# Reaction shrinkage and metal consumption of Ag₃Sn from thickness readings

## Statement

Let two metals react as $m\mathrm A+n\mathrm B\to\mathrm A_m\mathrm B_n$, with molar volumes $V_A$, $V_B$ and $V_c$, the last per mole of formula units. The premises are that the compound is stoichiometric and the sole product, that the metals do not dissolve in each other, that no atoms enter or leave, and that each solid keeps its molar volume. Define

$$p=\frac{mV_A}{V_c},\qquad q=\frac{nV_B}{V_c}.$$

**Shrinkage.** The fractional volume change of the reacting matter, negative for shrinkage, is

$$\varepsilon=\frac{V_c}{mV_A+nV_B}-1=\frac1{p+q}-1.\tag{1}$$

**Consumption.** In a planar, pore-free couple of fixed area and free height, a compound layer of thickness $h$ consumes thicknesses $a$ of A and $b$ of B and lowers the stack by $s$, where

$$a=ph,\qquad b=qh,\qquad s=(p+q-1)h.\tag{2}$$

**Voids.** If $\varepsilon<0$ and an initially pore-free joint has fixed outer dimensions, voids take up the fraction

$$\phi=-\varepsilon X\tag{3}$$

of its volume, where $X$ is the fraction of the initial volume that has reacted.

## Data and inferred parameters

Take A = Ag, B = Sn, $m=3$ and $n=1$. The following readings, made for this exercise, describe a couple of free height that starts without compound and is annealed in the solid state. Their errors are taken as independent, unbiased and Gaussian.

| Reading | Value (µm) | Standard deviation (µm) |
|---|---|---|
| Ag consumed, $a$ | 2.80 | $\sigma$ = 0.05 |
| Sn consumed, $b$ | 1.48 | $\sigma$ = 0.05 |
| Ag₃Sn formed, $h$ | 4.00 | $\sigma$ = 0.05 |
| Loss of stack height, $s$ | 0.230 | $\sigma_s$ = 0.010 |

The problem is to infer $p$, $q$, the ratios of the molar volumes and $\varepsilon$. From these follows the final void fraction of a second joint, of fixed area and fixed thickness $L$ = 40 µm, in which a Sn layer of thickness $t$ = 10 µm reacts completely with the Ag that fills the rest.

The results below belong to these readings. Hats mark the adjusted readings of equation (4), and standard deviations are to first order in the errors.

| Quantity | Estimator | Value | Standard deviation |
|---|---|---|---|
| $p$ | $\hat a/\hat h$ | 0.693 | 0.009 |
| $q$ | $\hat b/\hat h$ | 0.364 | 0.009 |
| $V_c/V_{\mathrm{Ag}}$ | $3\hat h/\hat a$ | 4.33 | 0.06 |
| $V_{\mathrm{Sn}}/V_{\mathrm{Ag}}$ | $3\hat b/\hat a$ | 1.58 | 0.06 |
| $\varepsilon$ (%) | $-\hat s/(\hat h+\hat s)$ | -5.43 | 0.23 |
| $\phi$ (%) | $t\hat s/(L\hat b)$ | 3.94 | 0.19 |

Multiplying all three molar volumes by one factor leaves (2) unchanged, so the readings determine their ratios and leave their common scale open.

## Proof of the volume balance

Forming $\xi$ moles of compound removes the volume $\xi(mV_A+nV_B)$ of metal and creates the volume $\xi V_c$. The change divided by the volume removed is (1).

A layer of thickness $h$ holds $h/V_c$ moles per unit area. It contains $mh/V_c$ moles of A, which occupied the thickness $mV_Ah/V_c=ph$; the same argument for B gives $qh$. The stack loses $a+b$ and gains $h$, so $s=a+b-h$. This proves (2) and turns (1) into $\varepsilon=-s/(h+s)$.

In a joint of fixed volume $\Omega$, metal of volume $X\Omega$ becomes compound of volume $(1+\varepsilon)X\Omega$. The remainder $-\varepsilon X\Omega$ is empty, which proves (3).

Complete reaction of the Sn layer yields a compound volume $t/q$ per unit area and consumes a thickness $pt/q$ of Ag. Hence $X=(p+q)t/(qL)$ and

$$\phi=\frac{p+q-1}{q}\,\frac tL=\frac sb\,\frac tL,$$

provided that $pt/q\le L-t$. The inferred Ag demand is 19.0 µm out of 30.0 µm, so the condition is met.

## Inversion

Write the readings as $y=(a,b,h,s)$, with standard deviations $\sigma_i$, and let $k=(1,1,-1,-1)$. Four readings depend on three unknowns, namely $p$, $q$ and the true layer thickness. Equation (2) therefore imposes one constraint on the fitted values, $\sum_i k_i\hat y_i=0$. The raw readings miss it by $w=a+b-h-s$, whose variance is $S=3\sigma^2+\sigma_s^2$.

For Gaussian errors, maximum likelihood means minimising $\chi^2=\sum_i(\hat y_i-y_i)^2/\sigma_i^2$ under the constraint. Setting the derivatives of $\chi^2+2\lambda\sum_i k_i\hat y_i$ to zero gives $\hat y_i=y_i-\lambda k_i\sigma_i^2$. The constraint then fixes $\lambda=w/S$, so

$$\hat y_i=y_i-k_i\sigma_i^2\,\frac wS,\qquad \chi^2_{\min}=\frac{w^2}{S}.\tag{4}$$

Here $w$ = 0.050 µm and $\sqrt S$ = 0.087 µm, giving $\chi^2_{\min}$ = 0.33: the readings satisfy the balance within one standard deviation. The adjusted values are $\hat a$ = 2.784 µm, $\hat b$ = 1.464 µm, $\hat h$ = 4.016 µm and $\hat s$ = 0.231 µm. Inserting them in (1)–(3) gives the tabulated estimates.

## Propagation of errors

Equation (4) is linear in the readings, and $\operatorname{cov}(y_i,w)=k_i\sigma_i^2$. The covariance of the adjusted values is thus

$$C_{ij}=\sigma_i^2\delta_{ij}-\frac{k_ik_j\sigma_i^2\sigma_j^2}{S}.\tag{5}$$

To first order, a function $f(\hat y)$ has the variance $\sum_{ij}(\partial_if)\,C_{ij}\,(\partial_jf)$. With $t$ and $L$ taken as free of error, every tabulated estimator except that of $\varepsilon$ is a constant times a ratio $\hat y_i/\hat y_j$, for which

$$\frac{\sigma_f^2}{f^2}=\frac{C_{ii}}{\hat y_i^2}+\frac{C_{jj}}{\hat y_j^2}-\frac{2C_{ij}}{\hat y_i\hat y_j}.\tag{6}$$

For the shrinkage, the derivatives with respect to $\hat h$ and $\hat s$ are $\hat s/(\hat h+\hat s)^2$ and $-\hat h/(\hat h+\hat s)^2$, so

$$\sigma_\varepsilon^2=\frac{\hat s^2\sigma^2+\hat h^2\sigma_s^2-(\hat h\sigma_s^2-\hat s\sigma^2)^2/S}{(\hat h+\hat s)^4}.\tag{7}$$

Equations (6) and (7) give the tabulated standard deviations. A calibration factor common to all four readings multiplies every $\hat y_i$ alike and cancels from each estimator.

Without the height reading, the estimate and its variance are

$$\varepsilon_0=\frac{h}{a+b}-1,\qquad \sigma_0^2=\sigma^2\,\frac{(a+b)^2+2h^2}{(a+b)^4}.$$

They give $\varepsilon_0$ = -6.5 % with $\sigma_0$ = 1.9 %. This estimate rests on the difference $a+b-h$ = 0.28 µm, which carries the standard deviation $\sqrt3\,\sigma$ = 0.09 µm. Reading that difference directly as $s$ reduces the standard deviation of the shrinkage by a factor of 8.4.

The standard deviation $\sigma_\varepsilon$ of equation (7) is plotted against $\sigma_s$, with the four readings and $\sigma$ = 0.05 µm held fixed. Near the present $\sigma_s$ = 0.010 µm it follows $h\sigma_s/(h+s)^2$, the contribution of the height error alone, and it flattens at much smaller $\sigma_s$, where the error of the layer thickness takes over. Once $\sigma_s$ exceeds $\sqrt3\,\sigma$ = 0.09 µm, the height reading adds little and $\sigma_\varepsilon$ levels off at $\sigma_0$ = 1.9 %.

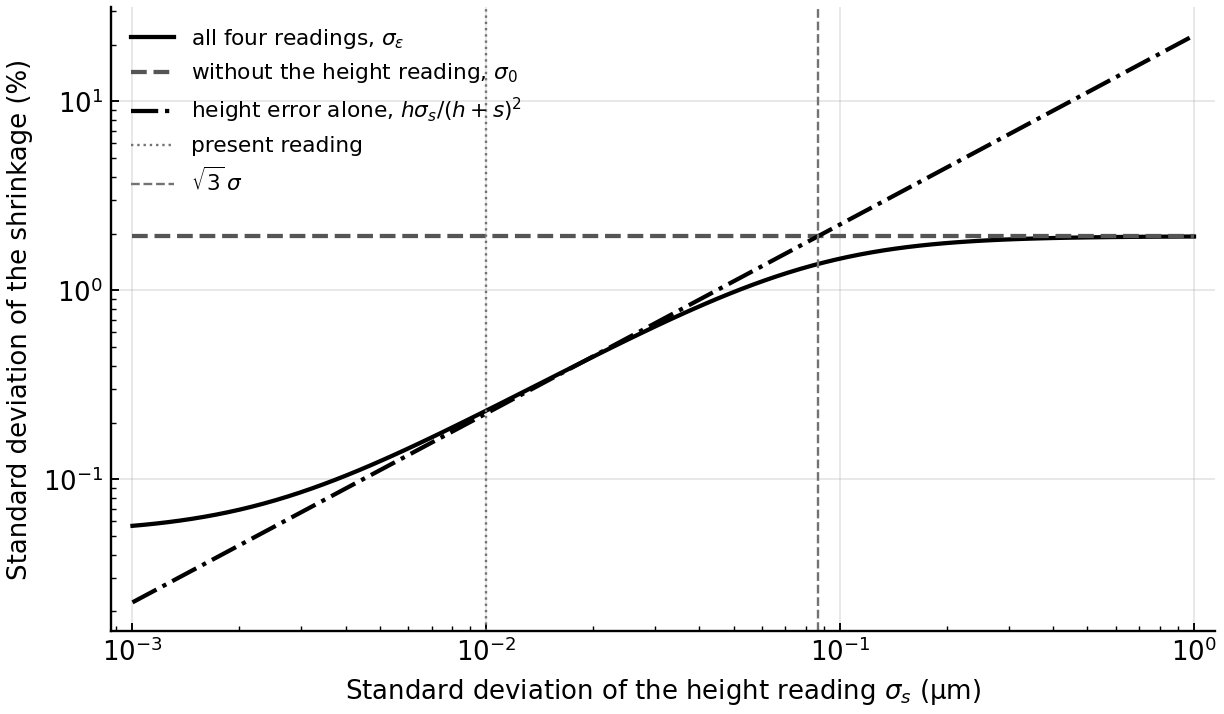

